## Ramp-rate scaling of the coercive field

A ferroelectric film switches when domain walls sweep through it. Its coercive field $E_c$, at which half the film has switched, depends on how fast the field is raised. Let the field grow as $E=rt$, with ramp rate $r$, and let the wall speed be $v\propto E^a$. The distance a wall has travelled is then

$$s=\int v\,dt\;\propto\;\frac{E^{a+1}}{r}.$$

If all domains grow from nuclei present before the ramp, half switching always requires the same travel, so

$$E_c\propto r^{1/(a+1)}.$$

The example shows this law in a model film with randomly placed cylindrical domains of negligible initial size. The parameters are chosen to give fields typical of hafnia-based films. The switched fraction is $f$, and each curve shows where on the field axis the switching takes place.

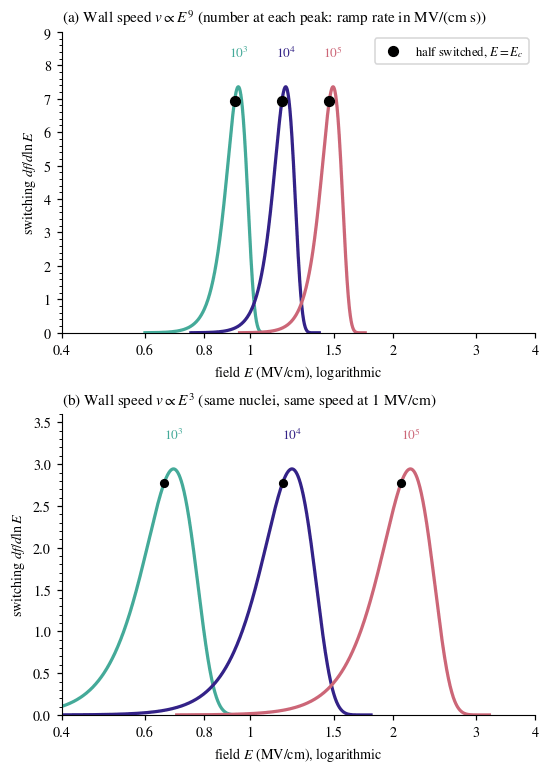

**Exponent from the shift.** The peak field follows the same power law as $E_c$. In panel (b) the peak moves from about 0.69 to 2.2 MV/cm while the rate rises a hundredfold. The exponent is therefore

$$\frac{\log_{10}(2.2/0.69)}{2}\approx0.25=\frac{1}{3+1}.$$

The outer peaks of panel (a), treated in the same way, give the exponent for $a=9$.

**Width and shift together.** The switched fraction depends only on $s$, and

$$\ln s=(a+1)\ln E-\ln r+\text{constant}.$$

On a logarithmic field axis, a larger $a$ thus reduces the peak width and the spacing between peaks by the same factor. The area under each complete curve is 1, so the height grows as the width shrinks. From (b) to (a), $a+1$ rises from 4 to 10, and the peak heights stand in that ratio. The overlap of neighbouring peaks is unchanged: the height at which the teal and dark blue curves cross, divided by the peak height, is the same in both panels.

**A new case.** Suppose that a film with the same kind of nuclei has $a=4$ and its peak at 1.0 MV/cm for $r=10^3$ MV/(cm s). At $10^5$ MV/(cm s) the peak lies at

$$1.0\times100^{1/5}\approx2.5\ \text{MV/cm}.$$

Since $a+1$ is half its value in panel (a), the peak is half as high as those drawn there and twice as wide in $\ln E$.

**Range of validity.** The law needs a wall speed that is a pure power of the field. A threshold field, or wall tension acting on very small domains, breaks the scaling. Nucleation during the ramp can change the exponent, though for some nucleation rates it leaves $1/(a+1)$ intact. A measured exponent therefore yields $a$ only if the origin of the nuclei is known independently.